# Gate-capacitance scatter from a finite number of polymorphic grains

Let a gate dielectric consist of columns of fixed areas $a_i$, each independently tetragonal (relative permittivity $\varepsilon_t$) with probability $p$ and otherwise monoclinic (relative permittivity $\varepsilon_m$). Under premises P1 to P4 below, the standard deviation $\sigma_C$ of the gate capacitance, divided by its mean $\langle C\rangle$, is

$$
r\equiv\frac{\sigma_C}{\langle C\rangle}
=\frac{|\varepsilon_t-\varepsilon_m|}{p\,\varepsilon_t+(1-p)\,\varepsilon_m}\sqrt{\frac{p(1-p)}{N_{\rm eff}}},
\qquad
N_{\rm eff}=\frac{\left(\sum_i a_i\right)^2}{\sum_i a_i^2}.
\tag{1}
$$

## The premises

**P1, electrodes.** The film fills $0<z<d$ between two plane ideal conductors of area $A$. The lower one is at potential zero and the upper one at potential $V$. No electric flux leaves through the perimeter of the gate. Units are SI, and $\varepsilon_0$ is the vacuum permittivity.

**P2, columns.** The film consists of $N$ grains. Each is a column that spans the whole thickness, with walls of zero width perpendicular to the electrodes and a cross-section of any shape. The area $a_i>0$ is the part of that cross-section which lies under the gate. A grain cut by the gate edge thus counts with its covered part, and $\sum_i a_i=A$.

**P3, response.** Each column is a linear, isotropic insulator whose relative permittivity is $\varepsilon_t>0$ or $\varepsilon_m>0$, according to its phase. Each phase is thereby represented by one scalar, with no dependence on grain orientation and no spontaneous polarisation. Neither the columns nor their walls carry free charge.

**P4, ensemble.** All gates share the thickness $d$ and the areas $a_i$. Each column is tetragonal with the same probability $p$, whatever its area, and the phases of different columns are mutually independent. A column keeps its phase in time, so the scatter is a difference between gates. Angle brackets denote the average over this ensemble of gates.

## Comments on the derivation

### 1. On adding the columns in parallel

Columns act as parallel capacitors if no flux passes from one into another. Neighbours touch along their whole height, so this has to be shown. The potential $\phi$ must obey Laplace's equation inside each column and take the prescribed values on the electrodes. At a wall $\phi$ must be continuous. So must the normal component of the displacement $\mathbf D=-\varepsilon_0\varepsilon\nabla\phi$, where $\varepsilon$ is the local relative permittivity, because the wall carries no free charge. Try

$$
\phi=\frac{Vz}{d}.
\tag{2}
$$

This function is linear, so it obeys Laplace's equation, and it has the right values at $z=0$ and $z=d$. It is the same function on both sides of each wall, so it is continuous. Its gradient points along $z$, a direction that lies in the walls by P2. The normal component of $\mathbf D$ is therefore zero on both sides of each wall and on the perimeter. 

To see that there is no second solution, let $u$ be the difference of two solutions. Apply the divergence theorem to $u\,\varepsilon\nabla u$ in each column and add the results. The wall terms cancel in pairs, the electrode terms vanish because $u=0$ there, and the perimeter term vanishes by P1. What remains is

$$
\int \varepsilon\,|\nabla u|^2\,\mathrm d^3x=0 .
$$

Since $\varepsilon>0$, the function $u$ is constant, and its value on the electrodes makes it zero.

The field thus has magnitude $|V|/d$ in every column. By Gauss's law, the upper electrode carries the charge density $\varepsilon_0\varepsilon_iV/d$ above column $i$, whose permittivity is $\varepsilon_i$. Summing the charge and dividing by $V$ gives

$$
C=\frac{\varepsilon_0}{d}\sum_{i=1}^{N}\varepsilon_i\,a_i .
\tag{3}
$$

No ratio of grain width to film thickness entered the argument, so (3) holds for narrow columns as well as for wide ones.

### 2. On what is random

Give column $i$ an indicator $s_i$, equal to 1 if it is tetragonal and 0 if it is monoclinic. With $\Delta\varepsilon=\varepsilon_t-\varepsilon_m$, its permittivity is $\varepsilon_i=\varepsilon_m+\Delta\varepsilon\,s_i$. Define the area weights $w_i=a_i/A$, which sum to 1, and the vacuum capacitance $C_0=\varepsilon_0A/d$. Then (3) becomes

$$
C=C_0\,(\varepsilon_m+\Delta\varepsilon\,X),
\qquad
X=\sum_i w_i s_i .
\tag{4}
$$

The random variable $X$ is the tetragonal fraction of the area of one particular gate. It differs in kind from $p$, which is a fixed property of the ensemble: a gate with a single grain has $X=0$ or $X=1$ for any $p$. Because (4) is linear in $X$, the mean and variance of $C$ follow from those of $X$ without an expansion in $\Delta\varepsilon$.

### 3. On where independence is used

By P4, $\langle s_i\rangle=1\cdot p+0\cdot(1-p)=p$. The average of a sum is the sum of the averages, whether or not the terms are independent. Hence $\langle X\rangle=p\sum_iw_i=p$, and

$$
\langle C\rangle=C_0\,\bar\varepsilon,
\qquad
\bar\varepsilon=p\,\varepsilon_t+(1-p)\,\varepsilon_m .
\tag{5}
$$

The mean does not depend on how the area is divided into grains.

For the variance, write $X-p=\sum_iw_i(s_i-p)$, square it and average. Separating equal from unequal indices gives

$$
\operatorname{Var}X=\sum_i w_i^2\,\langle(s_i-p)^2\rangle
+\sum_{i\ne j}w_iw_j\,\langle(s_i-p)(s_j-p)\rangle .
\tag{6}
$$

An indicator equals its own square, so $\langle s_i^2\rangle=p$ and $\langle(s_i-p)^2\rangle=p-p^2=p(1-p)$. Independence enters in the second sum. For $i\ne j$ the average of the product is the product of the averages, and each of those is zero. Therefore

$$
\operatorname{Var}X=p(1-p)\sum_iw_i^2=\frac{p(1-p)}{N_{\rm eff}} .
\tag{7}
$$

The last step uses $\sum_iw_i^2=\sum_ia_i^2/A^2$ and the definition of $N_{\rm eff}$ in (1). The areas appear squared because each grain's deviation from the mean is proportional to its area, and the variance adds the squares of independent deviations.

### 4. On the absolute value and the missing thickness

In (4) the constant term does not contribute to the variance, and the factor $C_0\Delta\varepsilon$ enters it squared. The standard deviation is the non-negative root,

$$
\sigma_C=C_0\,|\Delta\varepsilon|\sqrt{\frac{p(1-p)}{N_{\rm eff}}} .
\tag{8}
$$

Dividing (8) by (5) gives (1). The factor $C_0$ cancels, so at fixed weights, permittivities and $p$ the relative scatter does not depend on the thickness. The absolute value makes the result invariant when the names of the phases are exchanged, that is, under $\varepsilon_t\leftrightarrow\varepsilon_m$ together with $p\leftrightarrow1-p$.

The scatter vanishes for $p=0$, for $p=1$ and for $\varepsilon_t=\varepsilon_m$, since in each case all gates have the same capacitance. No step assumed a large $N$ or a normal distribution. Equation (1) therefore holds under P1 to P4 for any $N\ge1$ and any permittivity contrast.

## Comments on the meaning of the result

### 5. On what $N_{\rm eff}$ counts

For $N$ equal grains $w_i=1/N$ and $N_{\rm eff}=N$. In general $N_{\rm eff}$ is the number of equal grains that would give the same scatter, and it need not be an integer.

Let $\bar a=A/N$ be the mean grain area, and define the relative spread $v$ of the areas by $v^2=\sum_i(a_i-\bar a)^2/(N\bar a^2)$. Expanding the square gives $\sum_ia_i^2=N\bar a^2(1+v^2)$, so

$$
N_{\rm eff}=\frac{N}{1+v^2}.
\tag{9}
$$

Hence $N_{\rm eff}\le N$, with equality for equal areas. Using the grain count $N$ in place of $N_{\rm eff}$ makes the scatter too small by the factor $\sqrt{1+v^2}$. At the other end, the weights are positive, so $\sum_iw_i^2\le(\sum_iw_i)^2=1$ and $N_{\rm eff}\ge1$.

A point chosen uniformly on the gate lands in grain $i$ with probability $w_i$. The mean area of the grain it lands in is $a_w=\sum_iw_ia_i$, and substitution shows that $N_{\rm eff}=A/a_w$. The relative scatter thus falls as $A^{-1/2}$ when the gate is enlarged at fixed $a_w$. If the gate and all its grains are enlarged by a common factor instead, the weights stay the same and so does $r$.

### 6. On the phase probability with the largest scatter

The absolute scatter (8) is largest at $p=1/2$, where $p(1-p)$ has its maximum. The relative scatter peaks elsewhere when the permittivities differ, because its denominator also depends on $p$. The inequality of the arithmetic and geometric means gives

$$
p\,\varepsilon_t+(1-p)\,\varepsilon_m\ge2\sqrt{p(1-p)\,\varepsilon_t\varepsilon_m},
$$

with equality when $p\,\varepsilon_t=(1-p)\,\varepsilon_m$. Inserting this in (1) shows that $r\le r_{\max}$, where

$$
r_{\max}=\frac{|\Delta\varepsilon|}{2\sqrt{\varepsilon_t\varepsilon_mN_{\rm eff}}}
\quad\text{is reached at}\quad
p^*=\frac{\varepsilon_m}{\varepsilon_t+\varepsilon_m}.
\tag{10}
$$

At $p^*$ the two phases contribute equally to the mean capacitance. For $\varepsilon_t>\varepsilon_m$ this point lies below $1/2$.

### 7. On one dominant grain

Let the largest grain have the weight $w_1=f$. The sum $\sum_iw_i^2$ contains the term $f^2$, so it is at least $f^2$. Each weight is at most $f$, so the sum is at most $f\sum_iw_i=f$. Taking reciprocals,

$$
\frac1f\le N_{\rm eff}\le\frac1{f^2}.
\tag{11}
$$

If the rest of the gate is shared equally by $n$ smaller grains, each has the weight $(1-f)/n$, and

$$
\frac1{N_{\rm eff}}=f^2+\frac{(1-f)^2}{n}.
\tag{12}
$$

As $n\to\infty$ the second term vanishes and $N_{\rm eff}$ tends to the upper bound in (11). The relative scatter then tends to

$$
r_\infty=f\,\frac{|\Delta\varepsilon|\sqrt{p(1-p)}}{\bar\varepsilon}.
\tag{13}
$$

By (11), no subdivision of the remaining area brings $r$ below this floor. The share of the variance that comes from the dominant grain is its term in (7) divided by the whole sum, namely $f^2N_{\rm eff}$.

### 8. On what the standard deviation leaves unsaid

Keep the pattern of (12), take $0<p<1$, and let $k$ be the number of small grains that are tetragonal. Then $X=fs_1+(1-f)k/n$. By independence, the joint probability of $s_1$ and $k$ is

$$
\Pr(s_1,k)=p^{s_1}(1-p)^{1-s_1}\binom nk p^k(1-p)^{n-k}.
\tag{14}
$$

The gates fall into two branches according to the phase of the dominant grain. The binomial count $k$ has mean $np$ and variance $np(1-p)$. Within a branch, therefore,

$$
\langle X\rangle_{s_1}=fs_1+(1-f)\,p,
\qquad
\operatorname{Var}_{s_1}X=\frac{(1-f)^2\,p(1-p)}{n}.
\tag{15}
$$

The centres of the branches are a distance $f$ apart, which contributes $f^2p(1-p)$ to the total variance. Adding the variance within a branch recovers (7) with (12). As $n$ grows, Chebyshev's inequality makes each branch concentrate at its centre. The distribution thus tends to two sharp values rather than to a normal distribution, although the number of grains grows without limit.

For $f>1/2$ the branches do not overlap at any $n$. A monoclinic dominant grain confines $X$ to $[0,1-f]$, and a tetragonal one confines it to $[f,1]$. No gate has $1-f<X<f$. If $p$ itself lies in this gap, no gate has the mean capacitance, and (4) and (5) give for every gate

$$
\frac{|C-\langle C\rangle|}{\langle C\rangle}\ge\frac{|\Delta\varepsilon|}{\bar\varepsilon}\,\min(f-p,\;p-1+f).
\tag{16}
$$

## Comments on changing one premise

### 9. On "fixed grain areas"

Let the grain pattern vary from gate to gate at fixed $A$ and $d$, with the phases obeying P4 for each pattern. Every pattern has the same mean $\langle X\rangle=p$, by comment 3. The total variance is then the average of (7) over the patterns:

$$
\operatorname{Var}X=p(1-p)\left\langle\frac1{N_{\rm eff}}\right\rangle .
\tag{17}
$$

Equation (1) holds with $1/N_{\rm eff}$ replaced by its average. The Cauchy–Schwarz inequality gives $\langle1/N_{\rm eff}\rangle\langle N_{\rm eff}\rangle\ge1$. Averaging $N_{\rm eff}$ first and inverting afterwards therefore yields a lower bound on the scatter.

### 10. On "independently"

Return to fixed areas. Suppose that each gate has its own tetragonal probability $P$, set for instance by its dopant content, with mean $p$ and variance $\sigma_P^2$ over the ensemble. Let the columns be independent at given $P$, and keep the two permittivities fixed. Then $\langle s_i\rangle=p$ as before, but $\langle s_is_j\rangle=\langle P^2\rangle$ for $i\ne j$. Each average in the second sum of (6) becomes $\langle P^2\rangle-p^2=\sigma_P^2$. Since $\sum_{i\ne j}w_iw_j=1-\sum_iw_i^2$,

$$
\operatorname{Var}X=\frac{p(1-p)}{N_{\rm eff}}+\sigma_P^2\left(1-\frac1{N_{\rm eff}}\right).
\tag{18}
$$

This tends to $\sigma_P^2$ as $N_{\rm eff}\to\infty$. A variation shared by all the grains of a gate is not removed by making the grains smaller.

### 11. On an interface layer

Return to P4, and insert a uniform layer of thickness $d_L$ and relative permittivity $\varepsilon_L$ between the lower electrode and the film. If the flux in column $i$ runs straight through both layers, its displacement has one magnitude $D_i$, and for $V>0$

$$
V=\frac{D_i}{\varepsilon_0}\left(\frac{d}{\varepsilon_i}+\frac{d_L}{\varepsilon_L}\right).
$$

With $\lambda=d_L/(\varepsilon_Ld)$, the potential on top of the layer is then $V\lambda\varepsilon_i/(1+\lambda\varepsilon_i)$. It differs between the phases, so a purely vertical field would make the potential jump at a wall between unlike columns. The proof in comment 1 does not carry over, and a further premise is needed.

**P5, confined flux.** The walls are continued through the interface layer and are taken to pass no flux, so that each column is a separate series pair of capacitors.

Under P5, equation (3) holds with each $\varepsilon_i$ replaced by $\tilde\varepsilon_i=\varepsilon_i/(1+\lambda\varepsilon_i)$. Over a common denominator, the new contrast and the new mean are

$$
\tilde\varepsilon_t-\tilde\varepsilon_m=\frac{\Delta\varepsilon}{(1+\lambda\varepsilon_t)(1+\lambda\varepsilon_m)},
\qquad
p\,\tilde\varepsilon_t+(1-p)\,\tilde\varepsilon_m=\frac{\bar\varepsilon+\lambda\varepsilon_t\varepsilon_m}{(1+\lambda\varepsilon_t)(1+\lambda\varepsilon_m)} .
$$

Equations (4) to (8) apply with $\tilde\varepsilon_t$ and $\tilde\varepsilon_m$ in place of $\varepsilon_t$ and $\varepsilon_m$, and the common denominator cancels in the ratio of (8) to (5):

$$
r_L=\frac{|\Delta\varepsilon|}{\bar\varepsilon+\lambda\varepsilon_t\varepsilon_m}\sqrt{\frac{p(1-p)}{N_{\rm eff}}}.
\tag{19}
$$

The layer multiplies the relative scatter by $\bar\varepsilon/(\bar\varepsilon+\lambda\varepsilon_t\varepsilon_m)$, which is less than 1, and leaves $N_{\rm eff}$ as it was.

## Numerical illustration: a Si-doped HfO₂ gate with one dominant grain

Take a square gate of side 20 nm on a model Si-doped HfO₂ film of thickness 3 nm, with the gate metal and the channel treated as the ideal conductors of P1. Assume the permittivities $\varepsilon_t$ = 35 and $\varepsilon_m$ = 20, and represent the effect of the silicon by an assumed tetragonal probability $p$ = 0.6. Assume also that one grain covers the fraction $f$ = 0.7 of the gate and that $n$ = 12 equal grains share the rest. All the results below belong to this model.

The gate area is 400 nm². The dominant grain covers 280 nm², and each small grain covers 10 nm². The vacuum capacitance is $C_0$ = 1.18 × 10⁻¹⁸ F, and (5) gives $\bar\varepsilon$ = 29 and a mean capacitance of 3.42 × 10⁻¹⁷ F.

Equation (12) gives $N_{\rm eff}$ = 2.010, although the gate contains 13 grains. By (8) the standard deviation is 6.12 × 10⁻¹⁸ F, and by (1) the relative scatter is **17.9 %**. The dominant grain supplies 98.5 % of the variance. The table compares this pattern with other divisions of the same gate area, all of which have the same mean capacitance.

| Grain pattern | $N_{\rm eff}$ | $r$ (%) |
|---|---|---|
| 13 equal grains | 13 | 7.03 |
| Dominant grain and 12 small grains | 2.010 | 17.87 |
| Dominant grain and 120 small grains | 2.038 | 17.75 |
| Dominant grain, $n\to\infty$ | 2.041 | 17.74 |

Counting the grains as if they were equal makes the scatter too small by a factor of 2.54. Refining the small grains without limit lowers it by less than one part in a hundred. For the original pattern, (10) places the largest relative scatter, 20.0 %, at $p^*$ = 0.364.

The scatter of a gate with one dominant grain levels off as the rest of its area is divided more finely, while that of $n+1$ equal grains keeps falling as $(n+1)^{-1/2}$. The figure shows $r$ from (1) and (12) against $n$ for three values of $f$ and for equal grains, with $\varepsilon_t$ = 35, $\varepsilon_m$ = 20 and $p$ = 0.6 held fixed. Each plateau is the floor (13), which is proportional to $f$; for $f$ = 0.7 it lies at 17.7 % and is almost reached with only a few small grains.

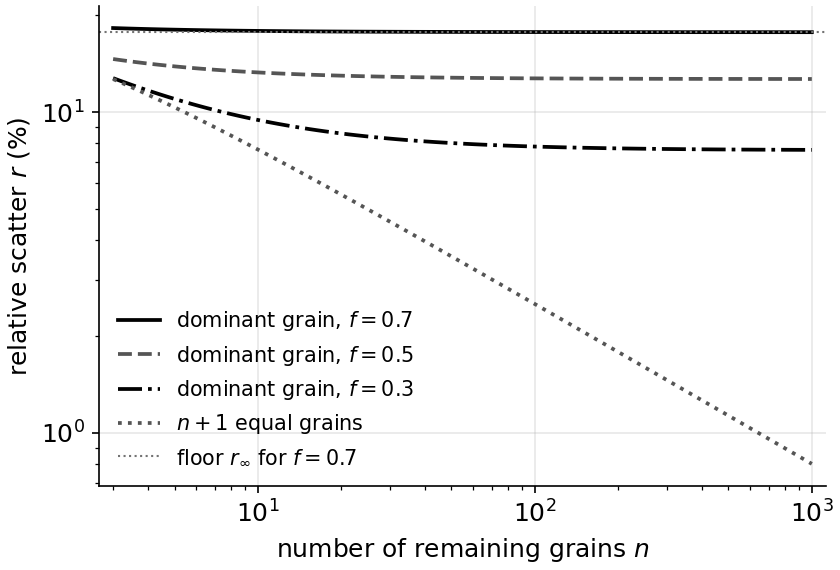

Equations (4) and (15) give the two branches of the distribution, in terms of $C/C_0$:

| Dominant grain | Probability | Mean | Standard deviation | Range |
|---|---|---|---|---|
| Monoclinic | 0.40 | 22.7 | 0.64 | 20.0 to 24.5 |
| Tetragonal | 0.60 | 33.2 | 0.64 | 30.5 to 35.0 |

The ensemble mean $\bar\varepsilon$ = 29.0 lies in the gap between the two ranges. By (16), every gate differs from the mean capacitance by at least 5.17 %. A normal distribution with the same mean and standard deviation, integrated across the gap, would put 42 % of the gates where the model has none.

Finally, add an interface layer of assumed thickness 0.5 nm and assumed relative permittivity 4, under premise P5. Then $\lambda$ = 0.0417, and (19) multiplies the relative scatter by 0.499, which brings it to 8.9 %.